# Hückel and Möbius ring spectra from the cyclic group

A ring of $N$ equivalent orbitals has one orbital for each allowed phase step $\theta$ between neighbours, and its energy is $\alpha+2\beta\cos\theta$. The sign picked up on going once round the ring decides which steps are allowed. This page derives the orbitals, the spectra, the closed-shell electron counts and the total energies, and applies them to $\mathrm{H_3^+}$ and the cyclopropenyl cation $\mathrm{C_3H_3^+}$.

## 1. Premises and conventions

- The ring has $N\ge 3$ sites, numbered $r=0,1,\dots,N-1$. Each carries one real orbital $\phi_r$, and the orbitals are orthonormal.
- The one-electron Hamiltonian $H$ is real and does not act on spin. Its diagonal elements are $\langle\phi_r|H|\phi_r\rangle=\alpha$.
- Neighbours are coupled by $\langle\phi_{r+1}|H|\phi_r\rangle=\beta$ for $r=0,\dots,N-2$, with $\beta<0$.
- The bond that closes the ring is $\langle\phi_0|H|\phi_{N-1}\rangle=s\beta$, with $s=+1$ (Hückel ring) or $s=-1$ (Möbius ring). All other matrix elements vanish.
- Each orbital holds two electrons of opposite spin. Electrons fill the orbitals from the lowest energy upwards, and the energy $E$ of the electrons is the sum of their orbital energies.

**Where the reversed bond sits does not matter.** Suppose bond $r$, between sites $r$ and $r+1$, has the coupling $s_r\beta$ with $s_r=\pm1$, and bond $N-1$ closes the ring. Define new orbitals $\phi'_r=\eta_r\phi_r$ with

$$\eta_0=1,\qquad \eta_{r+1}=s_r\eta_r\quad(r=0,\dots,N-2).$$

For $r\le N-2$ the new coupling is $\eta_{r+1}\eta_r s_r\beta=s_r^2\eta_r^2\beta=\beta$. The closing bond becomes $\eta_0\eta_{N-1}s_{N-1}\beta$, and since $\eta_{N-1}=s_0s_1\cdots s_{N-2}$, this is $s\beta$ with

$$s=s_0s_1\cdots s_{N-1}.$$

The spectrum therefore depends on the signs through their product. An even number of reversed bonds gives the Hückel ring, and an odd number gives the Möbius ring.

## 2. The symmetry operator

Define a shift $T$ that moves each orbital one site on and includes the sign of the closing bond:

$$T\phi_r=\phi_{r+1}\quad(r\le N-2),\qquad T\phi_{N-1}=s\,\phi_0 .$$

$T$ maps an orthonormal basis to an orthonormal basis, so it is unitary and $T^\dagger=T^{-1}$.

The nonzero elements of $T$ are $\langle\phi_{r+1}|T|\phi_r\rangle=1$ and $\langle\phi_0|T|\phi_{N-1}\rangle=s$. Those of $T^\dagger$ are the same numbers with the two sites exchanged. For $N\ge3$ the two sets occupy different places in the matrix, and together they cover each bond in both directions. Hence

$$H=\alpha\,\mathbb 1+\beta\,(T+T^{-1}),$$

and $H$ commutes with $T$.

Applying $T$ a total of $N$ times takes each orbital once round the ring and across the closing bond once, so

$$T^N=s\,\mathbb 1 .$$

The group follows from this relation:

- **Hückel, $s=+1$.** $T^N=\mathbb 1$, and the powers of $T$ represent the cyclic group $C_N$.
- **Möbius, $s=-1$.** $T^N=-\mathbb 1$ and $T^{2N}=\mathbb 1$. The powers of $T$ represent a cyclic group of order $2N$, which is the double group of $C_N$. The representations that occur are those in which a full turn is $-1$. Here the minus sign comes from the couplings between orbitals, not from electron spin.

## 3. Symmetry-adapted orbitals

Both groups are abelian, so their irreducible representations are one-dimensional: in each of them $T$ is a number $\lambda$. Because $T^N=s\mathbb 1$, this number obeys $\lambda^N=s$. Write $\lambda=e^{-i\theta}$. The condition becomes $e^{iN\theta}=s$, with the solutions

$$\theta_k=\frac{2\pi k}{N}\quad(s=+1),\qquad \theta_k=\frac{(2k+1)\pi}{N}\quad(s=-1),$$

where $k$ runs over any $N$ consecutive integers. A shift of $k$ by $N$ changes $\theta_k$ by $2\pi$ and leaves $\lambda$ as it was.

The projector onto representation $k$ is

$$P_k=\frac1N\sum_{m=0}^{N-1}e^{i\theta_k m}\,T^m .$$

To check that its output has the right symmetry, apply $T$ and rename the summation index:

$$TP_k=\frac1N\sum_{m=0}^{N-1}e^{i\theta_k m}T^{m+1}=e^{-i\theta_k}\,\frac1N\sum_{m=1}^{N}e^{i\theta_k m}T^m .$$

The term $m=N$ is $e^{iN\theta_k}T^N=s\cdot s\,\mathbb 1=\mathbb 1$, which equals the term $m=0$. The sum is therefore the original one, and $TP_k=e^{-i\theta_k}P_k$.

Now project the orbital on site 0. For $m=0,\dots,N-1$ we have $T^m\phi_0=\phi_m$, so

$$P_k\phi_0=\frac1N\sum_{r=0}^{N-1}e^{i\theta_k r}\phi_r .$$

The squared norm of this vector is $N\cdot N^{-2}=1/N$. Multiplication by $\sqrt N$ normalises it:

$$\boxed{\;\psi_k=\sum_{r=0}^{N-1}c_r\phi_r,\qquad c_r=\frac{1}{\sqrt N}\,e^{i\theta_k r}\;}$$

For the Hückel ring this is $c_r=N^{-1/2}e^{2\pi i kr/N}$. For the Möbius ring it is $c_r=N^{-1/2}e^{i(2k+1)\pi r/N}$.

The $N$ values $e^{-i\theta_k}$ are distinct, and the space has dimension $N$. Each eigenvalue of $T$ therefore occurs once, and the $\psi_k$ are mutually orthogonal because $T$ is unitary. Since $H$ commutes with $T$, the vector $H\psi_k$ has the same $T$ eigenvalue as $\psi_k$ and must be a multiple of it. Symmetry has thus fixed the orbitals before any energy is computed.

## 4. The spectra

On $\psi_k$, the operator $T$ gives $e^{-i\theta_k}$ and $T^{-1}$ gives $e^{i\theta_k}$. Inserting both into $H$ yields

$$H\psi_k=\left[\alpha+\beta\left(e^{-i\theta_k}+e^{i\theta_k}\right)\right]\psi_k=(\alpha+2\beta\cos\theta_k)\,\psi_k ,$$

that is,

$$\boxed{\;E_k=\alpha+2\beta\cos\frac{2\pi k}{N}\ \ \text{(Hückel)},\qquad E_k=\alpha+2\beta\cos\frac{(2k+1)\pi}{N}\ \ \text{(Möbius)}\;}$$

**Degeneracy.** $H$ is real, so the complex conjugate of an eigenvector is an eigenvector with the same energy. Conjugation turns $\theta_k$ into $-\theta_k$. The two orbitals are different unless $\theta_k$ and $-\theta_k$ differ by a multiple of $2\pi$, which requires $\theta_k=0$ or $\pi$. The cyclic group alone assigns the two partners to different representations; the reality of $H$ makes their energies equal.

On the interval $0\le\theta\le\pi$ the cosine falls strictly. With $\beta<0$ the energy therefore rises strictly with $|\theta|$, and there are no further coincidences. From the lowest level upwards, the orbitals are:

| Ring | Lowest level | Next levels | Highest level |
|---|---|---|---|
| Hückel, $N$ even | single, $\theta=0$ | pairs | single, $\theta=\pi$ |
| Hückel, $N$ odd | single, $\theta=0$ | pairs | pair |
| Möbius, $N$ even | pair, $\theta=\pm\pi/N$ | pairs | pair |
| Möbius, $N$ odd | pair, $\theta=\pm\pi/N$ | pairs | single, $\theta=\pi$ |

For $N=3$ and $N=4$ the columns can overlap, since there are two levels in some of these rings.

For $N=6$, the levels of both rings lie on the same cosine curve, but the Hückel ring has a single orbital at the bottom and another at the top with pairs between them, while the Möbius ring has three pairs. The orbital energies are plotted against the phase step $\theta$, measured from $\alpha$ in units of $\lvert\beta\rvert$. The steps $\theta=\pi$ and $\theta=-\pi$ belong to the same orbital, which is marked once, at $\theta=\pi$.

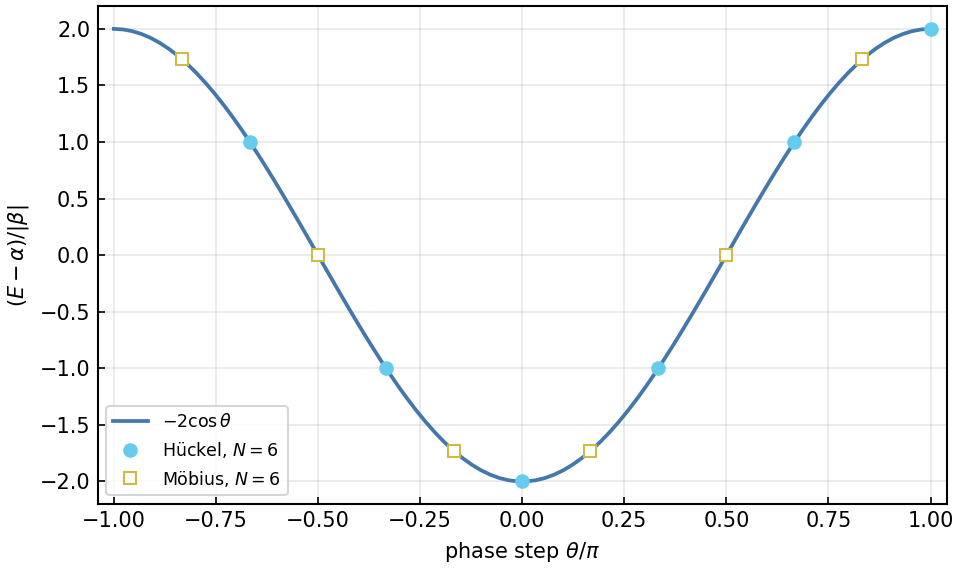

## 5. Closed-shell electron counts

A shell is closed if each energy level is either completely full or completely empty. Let $n_e$ be the number of electrons, with $0<n_e<2N$, so that the ring is neither empty nor completely full.

**Hückel.** The single lowest orbital takes 2 electrons, and each pair above it takes 4. With $n$ filled pairs,

$$n_e=4n+2,\qquad n=0,1,2,\dots$$

**Möbius.** There is no single orbital at the bottom. With $n$ filled pairs,

$$n_e=4n,\qquad n=1,2,\dots$$

Any other count in the stated range leaves a level partly filled. The limit $n_e<2N$ is needed because a completely full ring is closed for either sign: $2N$ is a multiple of 4 for even $N$ and has the form $4n+2$ for odd $N$.

## 6. Total energy of a closed shell

**Hückel, $n_e=4n+2$.** The filled orbitals are $k=-n,\dots,n$, each with two electrons:

$$E=(4n+2)\alpha+4\beta\sum_{k=-n}^{n}\cos\frac{2\pi k}{N}.$$

To do the sum, multiply each term by $2\sin(\pi/N)$ and use $2\sin A\cos B=\sin(B+A)-\sin(B-A)$:

$$2\sin\frac{\pi}{N}\cos\frac{2\pi k}{N}=\sin\frac{(2k+1)\pi}{N}-\sin\frac{(2k-1)\pi}{N}.$$

Neighbouring terms cancel when this is added from $k=-n$ to $n$. What remains is $\sin\frac{(2n+1)\pi}{N}-\sin\frac{-(2n+1)\pi}{N}=2\sin\frac{(2n+1)\pi}{N}$. Hence

$$E=(4n+2)\alpha+4\beta\,\frac{\sin\left[(2n+1)\pi/N\right]}{\sin(\pi/N)} .$$

**Möbius, $n_e=4n$.** The filled orbitals are $k=-n,\dots,n-1$. The same multiplication gives

$$2\sin\frac{\pi}{N}\cos\frac{(2k+1)\pi}{N}=\sin\frac{(2k+2)\pi}{N}-\sin\frac{2k\pi}{N},$$

and the sum leaves $2\sin(2n\pi/N)$. Hence

$$E=4n\alpha+4\beta\,\frac{\sin(2n\pi/N)}{\sin(\pi/N)} .$$

In terms of $n_e$, the two results are the same expression:

$$\boxed{\;E=n_e\alpha+4\beta\,\frac{\sin\left(\pi n_e/2N\right)}{\sin(\pi/N)}\qquad\text{(closed shell)}\;}$$

**Neutral rings.** If each site contributes one electron, the neutral ring has $n_e=N$ and the numerator is $\sin(\pi/2)=1$. For a Hückel ring with $N=4n+2$, and equally for a Möbius ring with $N=4n$,

$$E_\pi=N\alpha+\frac{4\beta}{\sin(\pi/N)} .$$

The shorter form $4\beta/\sin(\pi/N)$ is this energy measured from $N\alpha$, the energy of $N$ electrons on uncoupled sites.

**Neutral rings of the other type.** Take a Hückel ring with $N=4n$ or a Möbius ring with $N=4n+2$. Filling the levels from below accommodates $N-2$ electrons in closed levels. The last two enter the pair at $\theta=\pm\pi/2$, whose energy is $\alpha$. The closed part has the numerator $\sin\left[\pi(N-2)/2N\right]=\cos(\pi/N)$, so

$$E_{\text{open}}=N\alpha+4\beta\cot\frac{\pi}{N}.$$

For the same even $N$ and the same $\beta$, the open-shell ring lies above the closed-shell ring by

$$E_{\text{open}}-E_\pi=4\lvert\beta\rvert\,\frac{1-\cos(\pi/N)}{\sin(\pi/N)}=4\lvert\beta\rvert\tan\frac{\pi}{2N}>0 .$$

## 7. Illustration: $\mathrm{H_3^+}$ and the cyclopropenyl cation

**The model.** The first system is an $\mathrm{H_3^+}$ ion in a hydrogen process plasma, treated as isolated. Its three sites carry orthonormalised 1s orbitals. The second is $\mathrm{C_3H_3^+}$, whose three sites carry orthonormalised carbon p orbitals perpendicular to the molecular plane. These p orbitals are odd under reflection in that plane and the $\sigma$ orbitals are even, so $H$ does not mix the two sets.

Both frames are taken as equilateral triangles. Three neutral sites would contribute three electrons, and the positive charge removes one, which leaves $n_e=2$ in each ring. In a triangle each pair of sites is a pair of neighbours, so no coupling has been dropped: threefold symmetry makes all diagonal elements equal to $\alpha$ and all couplings equal to $\beta$.

**Levels.** With $N=3$ and $s=+1$, the values $k=0,\pm1$ give

$$E_0=\alpha+2\beta,\qquad E_{\pm1}=\alpha-\beta .$$

The lowest orbital is $\psi_0=(\phi_0+\phi_1+\phi_2)/\sqrt3$. Real combinations of the upper pair are

$$\frac{\psi_1+\psi_{-1}}{\sqrt2}=\frac{2\phi_0-\phi_1-\phi_2}{\sqrt6},\qquad \frac{\psi_1-\psi_{-1}}{i\sqrt2}=\frac{\phi_1-\phi_2}{\sqrt2}.$$

Two electrons fill $\psi_0$. This is the closed shell $4n+2$ with $n=0$, and its energy is $E=2\alpha+4\beta$. Promotion of one electron to the upper pair costs the orbital gap $E_{\pm1}-E_0=-3\beta=3\lvert\beta\rvert$.

**Two comparisons.** Both keep $\alpha$, $\lvert\beta\rvert$ and the two electrons.

1. *One bond reversed.* The Möbius levels for $N=3$ are $\alpha+\beta$ (a pair) and $\alpha-2\beta$. Two electrons half-fill the pair, so the shell is open, with $E=2\alpha+2\beta$.
2. *One bond removed.* The ring becomes an open chain. With $x=(E-\alpha)/\beta$, its secular equation is $x^3-2x=0$, so $x=0,\pm\sqrt2$. Two electrons in the lowest orbital give $E=2\alpha+2\sqrt2\,\beta$.

**Numbers.** The coupling strengths are assumed parameters: $\lvert\beta\rvert$ = 5 eV for the $\mathrm{H_3^+}$ model and $\lvert\beta\rvert$ = 2.5 eV for the $\mathrm{C_3H_3^+}$ model. The energies below belong to these models. They are sums of orbital energies and contain no separate term for the repulsion between nuclei.

| Quantity | Formula | $\mathrm{H_3^+}$ model (eV) | $\mathrm{C_3H_3^+}$ model (eV) |
|---|---|---|---|
| Ring, $E-2\alpha$ | $4\beta$ | −20 | −10 |
| One bond reversed, $E-2\alpha$ | $2\beta$ | −10 | −5 |
| Open chain, $E-2\alpha$ | $2\sqrt2\,\beta$ | −14.1 | −7.07 |
| Orbital gap of the ring | $3\lvert\beta\rvert$ | 15 | 7.50 |
| Energy gained by closing the chain | $(4-2\sqrt2)\lvert\beta\rvert$ | 5.86 | 2.93 |

Closing the chain with a bond of the same sign lowers the two-electron energy by 5.86 eV in the $\mathrm{H_3^+}$ model and by 2.93 eV in the $\mathrm{C_3H_3^+}$ model. Closing it with a reversed bond raises the energy by $(2\sqrt2-2)\lvert\beta\rvert$, which is 4.14 eV and 2.07 eV respectively.